# Edge cooling of a wafer that bows in its own heat flux

A wafer heated from below through a gas gap carries a heat flux from its lower face to its upper face. The flux makes the lower face hotter, the lower face expands more, and the rim lifts. The gap is then wider at the rim than at the centre, and the same flux needs a larger temperature drop to cross it. This tutorial derives the resulting difference between centre and edge,

$$\Delta T = T(0)-T(R)=\frac{\alpha\,q^2R^2}{2\,k_w k_g},$$

and then uses it for curvature monitoring, pocket design and two corrections.

## 1. Premises and conventions

The wafer is a disc of radius $R$ and thickness $t$. The axis $z$ points upward from its mid-plane, and $r$ is the distance from the centre. The premises are:

1. **Steady uniform flux.** A heat flux $q>0$ crosses the wafer upward, equal at every radius. No heat is generated in the wafer.
2. **Constant scalar properties.** The expansion coefficient $\alpha$, the wafer conductivity $k_w$ and the gas conductivity $k_g$ do not depend on position or direction.
3. **Free wafer.** Supports exert no bending moment, weight is left out, and the wafer is flat when its temperature is uniform.
4. **Small slopes.** Linear elasticity applies, and the gap is measured along $z$.
5. **Conducting gap.** Heat crosses the gap by vertical conduction through gas at rest. Radiation across the gap and temperature jumps at its walls are left out.
6. **Flat isothermal susceptor.** Its surface has the temperature $T_s$ everywhere.
7. **No lateral conduction in the wafer.** Section 8 lifts this premise.

Curvature is counted positive when the rim is higher than the centre. A positive $\Delta T$ means that the edge is colder than the centre.

## 2. The temperature gradient through the wafer

Fourier's law for a flux along $z$ reads $q=-k_w\,dT/dz$. Since $q$ and $k_w$ are constant, integration gives

$$T(z)=T_m-Gz,\qquad G=\frac{q}{k_w},$$

where $T_m$ is the mid-plane temperature. The lower face, at $z=-t/2$, is hotter than the upper face by $Gt=qt/k_w$.

## 3. The bow

Take the flat wafer at uniform temperature $T_m$ as the reference state. The thermal strain relative to it is the same in all three directions:

$$\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{zz}=-\alpha Gz,\qquad \varepsilon_{xy}=\varepsilon_{yz}=\varepsilon_{xz}=0.$$

If a continuous displacement field produces exactly this strain, the wafer can adopt it without stress. The following field does so:

$$u_x=-\alpha Gxz,\qquad u_y=-\alpha Gyz,\qquad u_z=\frac{\alpha G}{2}\left(x^2+y^2-z^2\right).$$

The normal strains follow by differentiation:

$$\partial_xu_x=\partial_yu_y=\partial_zu_z=-\alpha Gz.$$

The shear strains vanish. For the $xz$ component,

$$\partial_zu_x+\partial_xu_z=-\alpha Gx+\alpha Gx=0,$$

and the $yz$ component follows by exchanging $x$ and $y$. For the $xy$ component, both $\partial_yu_x$ and $\partial_xu_y$ are zero.

The stress is therefore zero throughout. Zero stress satisfies mechanical equilibrium and leaves every free surface without traction. By the uniqueness theorem of linear elasticity, which requires a positive elastic energy, this is the solution up to a rigid motion.

At fixed $z$, the height relative to the centre is

$$w(r)=u_z(r,z)-u_z(0,z)=\frac{\kappa r^2}{2},\qquad \kappa=\alpha G=\frac{\alpha q}{k_w}.$$

The term in $z^2$ cancels, so the lower face has the same profile as the mid-plane. The bow at the rim is

$$w_R=\frac{\alpha qR^2}{2k_w}.$$

The sign is positive: the rim rises away from the heated side. Neither the thickness nor an elastic modulus appears. A thicker wafer has a larger temperature difference between its faces, but that difference acts over a proportionally larger distance.

## 4. From gap to temperature

Let $g_0$ be the gap at the centre. The gap at radius $r$ is

$$g(r)=g_0+\frac{\kappa r^2}{2}.$$

Fourier's law in the gas gives a temperature gradient of magnitude $q/k_g$. The drop from the susceptor to the lower face is therefore

$$T_s-T(r)=\frac{q\,g(r)}{k_g}.$$

Subtracting the drop at the centre from the drop at the edge removes $T_s$ and $g_0$:

$$\Delta T=\frac{q}{k_g}\left[g(R)-g_0\right]=\frac{q\,w_R}{k_g}=\frac{\alpha q^2R^2}{2k_wk_g}.$$

This difference was found for the lower face. The upper face is colder by $qt/k_w$ at every radius, so its centre-to-edge difference is the same.

### Does the new radial temperature change the bow?

The wafer now has a radial temperature variation that was absent in Section 3. This variation does not depend on $z$. Its thermal strain is even about the mid-plane, so the integral of that strain times $z$ over the thickness vanishes. In linear plate theory, for a plate with uniform elastic properties through its thickness, such a strain creates no bending moment. The bow of Section 3 therefore stands. The vertical gradient also stands, because premise 1 fixes the flux at every radius.

## 5. What the result says

**Two powers of flux.** One factor $q$ bends the wafer and the other converts the added gap into a temperature drop. A small relative change in flux therefore gives twice that relative change in $\Delta T$.

**Two powers of radius.** At fixed flux and properties, doubling the wafer diameter multiplies $\Delta T$ by four.

**The shape over the wafer.** The temperature deficit relative to the centre is

$$T(0)-T(r)=\Delta T\,\frac{r^2}{R^2}.$$

Its area average is

$$\frac{1}{\pi R^2}\int_0^R\Delta T\,\frac{r^2}{R^2}\,2\pi r\,dr=\frac{\Delta T}{2}.$$

With $s=r^2/R^2$, equal areas correspond to equal intervals of $s$ between 0 and 1. The standard deviation of temperature over the area is then

$$\sigma_T=\Delta T\left[\int_0^1\left(s-\tfrac12\right)^2ds\right]^{1/2}=\frac{\Delta T}{\sqrt{12}}.$$

A thermometer that views the centre thus reads higher than the area average by $\Delta T/2$.

## 6. Curvature monitoring and the pocket

The gap argument uses the shape of the lower face, whatever its cause. Suppose that an in situ measurement gives a total spherical curvature $K$, which may include a contribution from a strained layer. Suppose also that the susceptor pocket is a shallow bowl with floor height $\kappa_pr^2/2$. The gap is then

$$g(r)=g_0+\frac{(K-\kappa_p)r^2}{2},$$

and, provided that it stays positive up to the rim,

$$\Delta T=\frac{q\,(K-\kappa_p)R^2}{2k_g}.$$

Three consequences follow.

- A change $\delta K$ during growth at fixed flux changes the centre-to-edge difference by $q\,\delta K\,R^2/(2k_g)$.
- A pocket with $\kappa_p=K$ has a uniform gap and gives $\Delta T=0$.
- If $K<\kappa_p$, the gap narrows toward the rim and the edge is hotter than the centre.

Now let the heat flux be the sole cause of curvature, and design the pocket for a flux $q_d$, so that $\kappa_p=\alpha q_d/k_w$. At an actual flux $q=q_d(1+\delta)$ the wafer curvature is $\alpha q_d(1+\delta)/k_w$, and

$$\Delta T=\frac{q_d(1+\delta)}{k_g}\,\frac{\alpha q_d\delta}{k_w}\,\frac{R^2}{2}
=\Delta T_d\,\delta(1+\delta),\qquad \Delta T_d=\frac{\alpha q_d^2R^2}{2k_wk_g}.$$

Here $\Delta T_d$ is the difference that a flat susceptor would give at the design flux. The pocket turns an error of second order in the flux into one that is proportional, for small $\delta$, to the deviation from the design flux.

## 7. Correction for a loss that depends on temperature

Premise 1 prescribes the flux. If the upper face sets the flux through its own heat loss, a colder edge loses less heat, provided that the loss rises with temperature. For a small deviation from the temperature $T_0$ of the upper face at the centre, write the loss as

$$q(T)=q+H\,(T-T_0),\qquad H=\left.\frac{dq}{dT}\right|_{T_0},$$

where $q$ without an argument is the flux at the centre. Keep the susceptor flat and the wafer shape at the parabola of Section 3. The thermal resistances per unit area, from the susceptor to the upper face, are

$$U_0=\frac{g_0}{k_g}+\frac{t}{k_w},\qquad U_R=\frac{g_0+w_R}{k_g}+\frac{t}{k_w}.$$

Let $\Delta T_H$ be the corrected difference. The edge flux is $q-H\Delta T_H$. Subtracting the total drop at the centre from that at the edge gives

$$\Delta T_H=(q-H\Delta T_H)U_R-qU_0.$$

Since $q(U_R-U_0)=qw_R/k_g=\Delta T$, solving for $\Delta T_H$ yields

$$\Delta T_H=\frac{\Delta T}{1+HU_R}.$$

For $H>0$ the feedback reduces the difference.

## 8. Correction for lateral conduction

Return to a prescribed uniform flux $q$ leaving the upper face, but let heat flow along the wafer as well. The shape is again held at the parabola with curvature $\kappa=\alpha q/k_w$, the rim is insulated, and the drop through the thickness is taken as equal at all radii. Let $\theta(r)=T_s-T(r)$ be the drop across the gap.

**Heat balance.** A ring of wafer receives $k_g\theta/g$ per unit area from the gap and loses $q$ from the top. Lateral conduction adds $k_wt\,(rT')'/r$ per unit area, where a prime denotes $d/dr$. The sum is zero in the steady state. Since $T'=-\theta'$,

$$\frac{k_wt}{r}\left(r\theta'\right)'=\frac{k_g\theta}{g(r)}-q.$$

**A particular solution.** Try $\theta=c\,g(r)$. For the parabolic gap, $(rg')'/r=2\kappa$, so the equation becomes $2\kappa k_wtc=k_gc-q$. Hence

$$c=\frac{q}{k_g-2\kappa k_wt}=\frac{q}{k_g}\,\frac{\mu}{\mu-1},\qquad
\mu=\frac{k_g}{2\kappa k_wt}=\frac{k_g}{2\alpha qt},$$

for $\mu\neq1$. This solution has a slope $c\kappa R$ at the rim and so violates the insulation condition. A solution of the equation without $q$ must remove that slope.

**The homogeneous solution.** Use $y=\kappa r^2/(2g_0)$, so that $g=g_0(1+y)$. For a function $F(y)$ the chain rule gives

$$\frac1r\frac{d}{dr}\left(r\frac{dF}{dr}\right)=\frac{2\kappa}{g_0}\frac{d}{dy}\left(y\frac{dF}{dy}\right).$$

The equation without $q$ becomes

$$(1+y)\frac{d}{dy}\left(y\frac{dF}{dy}\right)=\mu F.$$

Insert $F=\sum_n a_ny^n$ with $a_0=1$, which is regular at the centre. Comparing coefficients of $y^n$ gives

$$a_{n+1}=\frac{\mu-n^2}{(n+1)^2}\,a_n.$$

If $\mu$ is the square of an integer, the series terminates; otherwise the ratio $a_{n+1}/a_n$ tends to $-1$. In both cases the series converges for $0\le y<1$. It is the hypergeometric function

$$F(y)={}_2F_1\!\left(\sqrt\mu,-\sqrt\mu;1;-y\right),$$

with derivative

$$F_y(y)=\mu\,{}_2F_1\!\left(1+\sqrt\mu,1-\sqrt\mu;2;-y\right).$$

For $\mu>0$, $F$ starts at 1 and the differential equation makes $yF_y$ increase from zero as long as $F$ is positive. Thus $F$ increases and $F_y$ does not vanish at the rim.

**The rim condition.** Write $\theta=cg-BF$ and let $Y=w_R/g_0$ be the value of $y$ at the rim. Since $dF/dr=F_y\,\kappa r/g_0$, the condition $\theta'(R)=0$ gives

$$B=\frac{c\,g_0}{F_y(Y)}.$$

The centre-to-edge difference is $\theta(R)-\theta(0)=cw_R-B[F(Y)-1]$. Dividing by $\Delta T=qw_R/k_g$ gives

$$\frac{\Delta T_{\rm lat}}{\Delta T}=\frac{\mu}{\mu-1}\left[1-\frac{F(Y)-1}{Y\,F_y(Y)}\right].$$

This is the full solution under the premises of this section when $Y<1$ and $\mu\neq1$.

## 9. Numerical illustration: a 75 mm wafer at 900 K

Consider an InP wafer of diameter 75 mm in hydrogen, with its upper face at 900 K at the centre. The wafer, gas and reactor are represented by a model with the following assumed parameters. The results are therefore those of the model.

| Assumed parameter | Value |
|---|---|
| wafer expansion coefficient $\alpha$ | 5 × 10⁻⁶ K⁻¹ |
| wafer conductivity $k_w$ | 15 W/(m K) |
| gas conductivity $k_g$ | 0.4 W/(m K) |
| wafer thickness $t$ | 0.6 mm |
| gap at the centre $g_0$ | 0.05 mm |
| effective emissivity of the upper face $e$ | 0.7 |
| temperature of the surroundings $T_c$ | 400 K |
| convective loss coefficient $h_c$ | 20 W/(m² K) |

**Flux.** The model loss from the upper face is

$$q=e\sigma\left(T_0^4-T_c^4\right)+h_c(T_0-T_c),$$

where $\sigma$ is the Stefan–Boltzmann constant. It gives $q$ = 3.50 W/cm². This central value is used as the uniform flux.

**Bow.** The lower face is hotter than the upper face by $qt/k_w$ = 1.40 K. The curvature is $\kappa=\alpha q/k_w$ = 0.0117 m⁻¹. With $R$ = 37.5 mm, the rim rises by $w_R$ = 8.21 µm. The rim slope $\kappa R$ is 4.38 × 10⁻⁴, which is below one thousandth and agrees with the premise of small slopes.

**Temperature difference.** The added gap gives

$$\Delta T=\frac{q\,w_R}{k_g}=\frac{\alpha q^2R^2}{2k_wk_g},$$

which evaluates to **0.719 K**, with the edge colder. The area average lies 0.359 K below the centre, and the standard deviation over the area is 0.208 K.

**Pocket.** A bowl matched to this flux has a depth of 8.21 µm between rim and centre. If the flux then rises by 10 %, the remaining difference is $\Delta T\,\delta(1+\delta)$ = 0.0791 K.

The centre-to-edge difference $\Delta T$, without the corrections of Sections 7 and 8, is plotted against the heat flux for a flat susceptor and for a pocket matched to $q_d$ = 3.50 W/cm². The wafer diameter is held at 75 mm, with $\alpha$ = 5 × 10⁻⁶ K⁻¹, $k_w$ = 15 W/(m K) and $k_g$ = 0.4 W/(m K). The flat susceptor gives a parabola that rises from zero, whereas the pocket curve crosses zero at the design flux and is negative at smaller nonzero fluxes, where the edge is hotter than the centre.

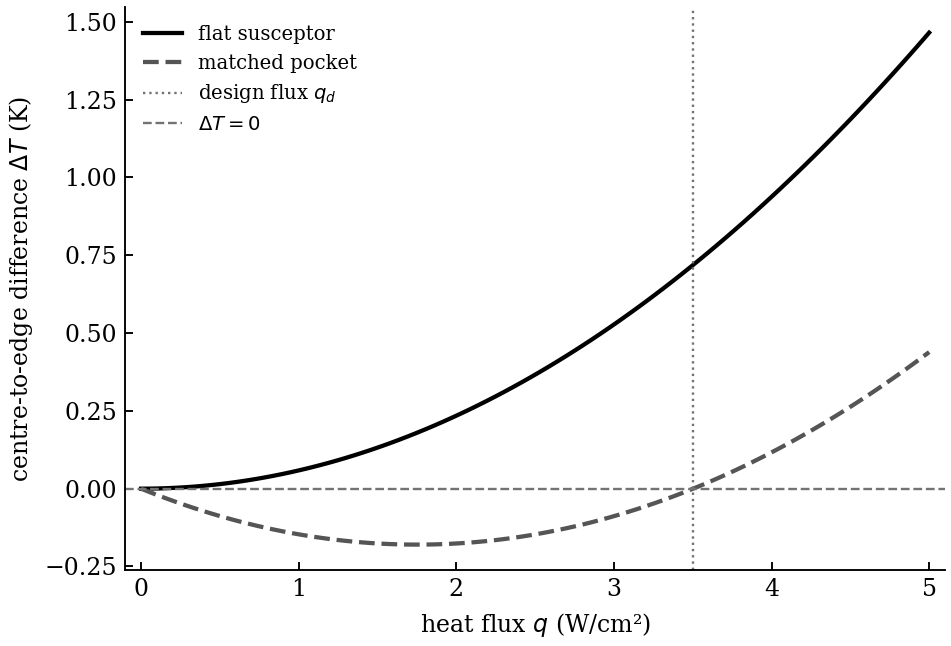

**Loss feedback.** Differentiating the loss law gives $H=4e\sigma T_0^3+h_c$ = 136 W/(m² K). With a flat susceptor, the corrected difference is $\Delta T_H$ = 0.701 K.

**Lateral conduction.** Here $\mu$ = 1900 and $Y$ = 0.164, so the series converges. With the flux from the upper face again prescribed as uniform, the solution of Section 8 gives $\Delta T_{\rm lat}$ = 0.675 K. Lateral conduction thus lowers the simple result by 6.1 % in this model, while loss feedback taken separately lowers it by 2.5 %.